# Appendix A. Sticking criterion for exponentially distributed asperities

## A.1 Model and statement

A rough surface carrying $N$ asperities faces a smooth plane. Each asperity is a paraboloid of tip radius $R$. The summit heights $z$ are measured from the level of the lowest summits and have the probability density

$$\varphi(z)=\frac{1}{b}\,e^{-z/b},\qquad z\ge 0, \tag{A1}$$

where $b$ is the height scale. The undeformed plane lies at height $D$, called the separation. A summit is in contact when its indentation $\delta=z-D$ is non-negative. Separations lie in the range $D\ge 0$ unless stated otherwise. Repulsive forces count as positive, and the net force $P(D)$ is the sum of the asperity forces, averaged over the heights.

The two bodies have Young's moduli $E_1$, $E_2$ and Poisson ratios $\nu_1$, $\nu_2$, which define the contact modulus through

$$\frac{1}{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

The work of adhesion $W$ is the work per unit area needed to separate two flat surfaces from contact. In the Derjaguin–Muller–Toporov (DMT) law, an asperity in contact carries the Hertz force less a constant attraction:

$$f(\delta)=\frac43E^*R^{1/2}\delta^{3/2}-2\pi RW,\qquad \delta\ge0. \tag{A2}$$

An asperity out of contact is taken to carry no force.

The result to be derived is

$$P(D)=2\pi RN\,e^{-D/b}\,(W_c-W),\qquad W_c=\frac{E^*b^{3/2}}{2\sqrt{\pi R}}. \tag{A3}$$

The factor in front of the bracket is positive. The net force is therefore attractive at every separation $D\ge0$ if and only if $W>W_c$.

## A.2 First derivation: averaging the force law

The asperities in contact are those with $z\ge D$. Their expected number is

$$n(D)=N\int_D^\infty\varphi(z)\,dz=Ne^{-D/b}. \tag{A4}$$

Each contributes the force (A2), so that

$$P(D)=N\int_D^\infty f(z-D)\,\varphi(z)\,dz=N\int_0^\infty f(\delta)\,\varphi(D+\delta)\,d\delta .$$

For $D\ge0$ the density factorises as $\varphi(D+\delta)=e^{-D/b}\varphi(\delta)$. The separation then comes out of the integral:

$$P(D)=n(D)\,\bar f,\qquad \bar f=\frac1b\int_0^\infty f(\delta)\,e^{-\delta/b}\,d\delta . \tag{A5}$$

Thus the indentations of the contacts have the same exponential distribution at every separation. Moving the plane changes the number of contacts and leaves the mean force per contact, $\bar f$, unchanged.

The constant term of (A2) averages to itself. In the Hertz term, the substitution $t=\delta/b$ gives

$$\frac1b\int_0^\infty\delta^{3/2}e^{-\delta/b}\,d\delta=b^{3/2}\int_0^\infty t^{3/2}e^{-t}\,dt=\Gamma\!\left(\tfrac52\right)b^{3/2}.$$

With $\Gamma(\tfrac52)=\tfrac32\cdot\tfrac12\,\Gamma(\tfrac12)=\tfrac34\sqrt\pi$, the mean force is

$$\bar f=\sqrt{\pi R}\,E^*b^{3/2}-2\pi RW . \tag{A6}$$

It vanishes at

$$W=\frac{\sqrt{\pi R}\,E^*b^{3/2}}{2\pi R}=\frac{E^*b^{3/2}}{2\sqrt{\pi R}}=W_c .$$

Hence $\bar f=2\pi R\,(W_c-W)$, and (A4) and (A5) give (A3).

The criterion can also be written as a comparison of lengths. By (A2), a contact is in tension when its indentation is below

$$\delta_0=\left(\frac{3\pi W R^{1/2}}{2E^*}\right)^{2/3}.$$

In terms of this length, $\bar f=\tfrac43E^*R^{1/2}\left[\Gamma(\tfrac52)\,b^{3/2}-\delta_0^{3/2}\right]$. The surfaces stick when $\delta_0/b$ exceeds $(3\sqrt\pi/4)^{2/3}$, which equals 1.21. The fraction of contacts in tension is $1-e^{-\delta_0/b}$, and at the threshold it equals 0.702.

## A.3 Second derivation: incremental stiffness and contact formation

This route follows the force while the plane approaches from far away, without using the force law (A2) or the average (A5). A small advance of the plane compresses the existing contacts and creates new ones. The two contributions are found separately and then integrated.

**Stiffness of one contact.** In Boussinesq's solution, a frictionless flat circular punch of radius $s$, advanced by $d\delta$, takes the force $2E^*s\,d\delta$, with compressive pressure over its whole face. At distance $r$ from the axis, the combined normal displacement of the two surfaces is $d\delta$ for $r\le s$ and $(2/\pi)\arcsin(s/r)\,d\delta$ for $r>s$.

Superpose punches with radii from $0$ to $a$, giving those between $s$ and $s+ds$ the advance $2s\,ds/R$. The total advance is $\delta=a^2/R$. Since $\int_0^r s\arcsin(s/r)\,ds=\pi r^2/8$, the displacement at $r\le a$ is

$$u(r)=\int_0^r\frac2\pi\arcsin\!\left(\frac sr\right)\frac{2s}{R}\,ds+\int_r^a\frac{2s}{R}\,ds=\frac{r^2}{2R}+\frac{a^2-r^2}{R}=\delta-\frac{r^2}{2R}.$$

The gap between the paraboloid and the plane, $g(r)=r^2/(2R)-\delta+u(r)$, therefore vanishes for $r\le a$. For $r>a$ the same superposition gives

$$g(r)=\int_a^r\left[1-\frac2\pi\arcsin\!\left(\frac sr\right)\right]\frac{2s}{R}\,ds>0 .$$

The gap is closed and the pressure compressive inside the circle of radius $a$, while outside it the gap is open and the pressure zero. The superposition thus solves the elastic contact problem. A further advance adds a punch of the current radius, so the contact radius and the stiffness $k$ obey

$$a^2=R\delta,\qquad k=2E^*a . \tag{A7}$$

**Force gained at first touch.** Let two flat surfaces at gap $g$ attract each other with a stress $\sigma(g)$, so that $\int_0^\infty\sigma\,dg=W$. In the Derjaguin approximation, each ring of the tip feels the stress belonging to its local gap. At first touch $g=r^2/(2R)$, so $r\,dr=R\,dg$, and the attraction is

$$\int_0^\infty\sigma\!\left(\frac{r^2}{2R}\right)2\pi r\,dr=2\pi R\int_0^\infty\sigma(g)\,dg=2\pi RW . \tag{A8}$$

We take this attraction to switch on at first touch, to keep its value under further indentation, and to leave the elastic solution unchanged.

**Stiffness of the interface.** Let $n(D)$ be the number of summits above the level $D$. The distribution (A1) is equivalent to the rate law

$$\frac{dn}{dD}=-\frac nb,\qquad n(0)=N . \tag{A9}$$

By (A7), a contact has a radius larger than $a$ when its summit lies above $D+a^2/R$. The number of such contacts is

$$n\!\left(D+\frac{a^2}{R}\right)=n(D)\,e^{-a^2/(Rb)} .$$

A contact of radius $a_i$ is included in this count for all $a$ between $0$ and $a_i$. Integrating the count over $a$ therefore gives the sum of the radii:

$$\sum_i a_i=n\int_0^\infty e^{-a^2/(Rb)}\,da=\frac n2\sqrt{\pi Rb}. \tag{A10}$$

All contacts advance together with the plane, so their stiffnesses add:

$$K=2E^*\sum_i a_i=nE^*\sqrt{\pi Rb}. \tag{A11}$$

**Force balance.** Lower the plane by a small distance $\Delta$ from a separation $D>0$. To first order in $\Delta$, the existing contacts add the force $K\Delta$, and $n\Delta/b$ new contacts form, each adding $-2\pi RW$. By (A7), the elastic force of a new contact is at most $2E^*R^{1/2}\Delta^{3/2}$. The new contacts together thus add an elastic force of order $\Delta^{5/2}$, which drops out of the derivative. In the limit $\Delta\to0$,

$$-\frac{dP}{dD}=n(D)\left[E^*\sqrt{\pi Rb}-\frac{2\pi RW}{b}\right]. \tag{A12}$$

The force vanishes as $D\to\infty$, where no contacts remain, and (A9) gives $\int_D^\infty n(D')\,dD'=b\,n(D)$. Integration of (A12) from infinity yields

$$P(D)=Ne^{-D/b}\left[E^*\sqrt{\pi R}\,b^{3/2}-2\pi RW\right],$$

which is (A3). On this route, $W>W_c$ means that each advance of the plane gains more attraction from new contacts than repulsion from existing ones.

## A.4 What each route assumes

**Shared premises.** The bodies are isotropic, linearly elastic half-spaces in frictionless, quasi-static contact. All tips have the same radius and are treated as paraboloids at every indentation. Each asperity deforms independently of the others, and the contacts do not merge. The plane stays parallel to the base level of the summits. The density (A1) holds up to arbitrarily large heights, and $P$ is an expectation over that density. Asperities out of contact carry no force.

**First route.** The force law (A2) is taken as given, and no contact radius or stiffness is needed. The exponential distribution enters through the factorisation of $\varphi(D+\delta)$. Equation (A5) therefore holds for any single-valued force law that vanishes out of contact and has a finite average, and for each such law the sign of $P$ is independent of $D\ge0$. The DMT form fixes the value of the threshold.

**Second route.** The force law is replaced by the flat-punch solution, linear superposition, the Derjaguin approximation and the premise of constant attraction during contact. The shape of $\sigma(g)$ is not needed, because its integral alone appears in (A8). The exponential distribution enters twice, in the rate of contact formation and in the distribution of contact radii. Since the route yields a derivative, it also needs the boundary condition $P(\infty)=0$.

Integrating $k=2E^*\sqrt{R\delta}$ over the indentation, starting from the force $-2\pi RW$ at first touch, reproduces (A2). The two sets of premises thus describe the same asperity, and constant attraction during contact is a premise of both routes.

**Range of separations.** Both the factorisation and the rate law (A9) require $D\ge0$. For $D<0$, all $N$ asperities touch, with indentations of at least $|D|$. The total attraction then stays at $2\pi RNW$, while the elastic force increases monotonically and without bound as $D$ falls. For $W>W_c$, the force consequently has one zero, at a negative $D$, and its minimum at $D=0$. The pull-off force, defined as the largest tension the interface carries, is

$$P_{\text{off}}=2\pi RN\,(W-W_c). \tag{A13}$$

For $W\le W_c$, the net force is non-negative at every position of the plane, and the pull-off force is zero.

How does the force curve change as $W$ passes through $W_c$? The figure shows $P$ in units of $2\pi RNW_c$ against $D/b$, for four values of $W/W_c$ from $1/2$ to $2$ and for the model polysilicon contact of Section A.5, where the ratio is 0.00579. For $D\ge0$ each curve keeps one sign, or vanishes throughout if $W=W_c$, and the curves with $W>W_c$ reach their largest tension at $D=0$ before crossing zero at a negative separation.

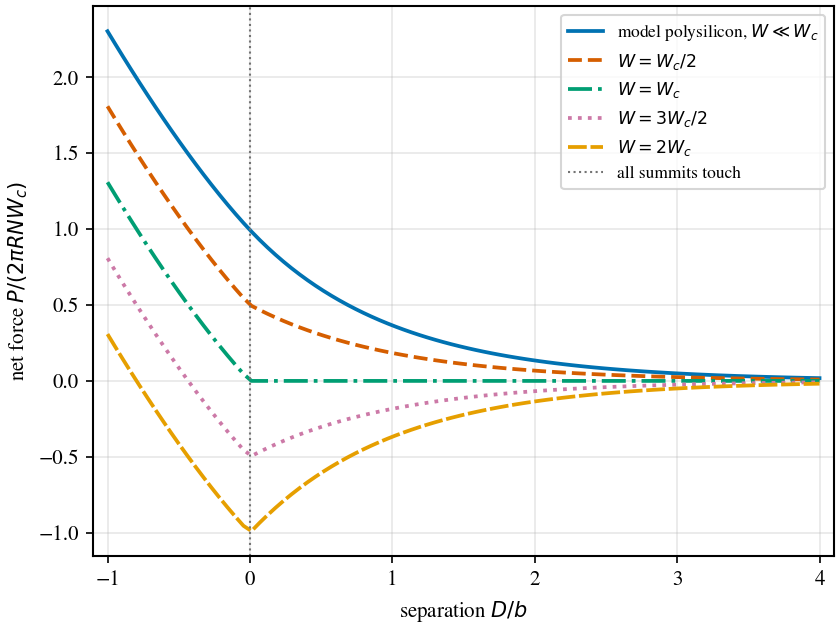

## A.5 A model polysilicon contact

Take asperities with $R$ = 50 nm and $b$ = 3 nm facing a smooth plane of the same solid. As a model of polysilicon, we assume a Young's modulus $E$ = 160 GPa, a Poisson ratio $\nu$ = 0.2 and a work of adhesion $W$ = 0.1 J/m². The following values belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Contact modulus | $E/[2(1-\nu^2)]$ | 83.3 GPa |
| Mean contact radius | $\tfrac12\sqrt{\pi Rb}$ | 10.9 nm |
| Mean stiffness per contact | $E^*\sqrt{\pi Rb}$ | 1810 N/m |
| Mean elastic force per contact | $\sqrt{\pi R}\,E^*b^{3/2}$ | 5430 nN |
| Attraction per contact | $2\pi RW$ | 31.4 nN |
| Threshold $W_c$ | $E^*b^{3/2}/(2\sqrt{\pi R})$ | 17.3 J/m² |

The ratio $W/W_c$ is 0.00579, so the net force is repulsive at every separation and the model surfaces do not stick. Solved for the height scale, the sticking criterion reads

$$b<b_c=\left(\frac{4\pi RW^2}{E^{*2}}\right)^{1/3}.$$

With the assumed parameters, $b_c$ is 0.0967 nm, smaller than the given height scale by a factor of 31.0.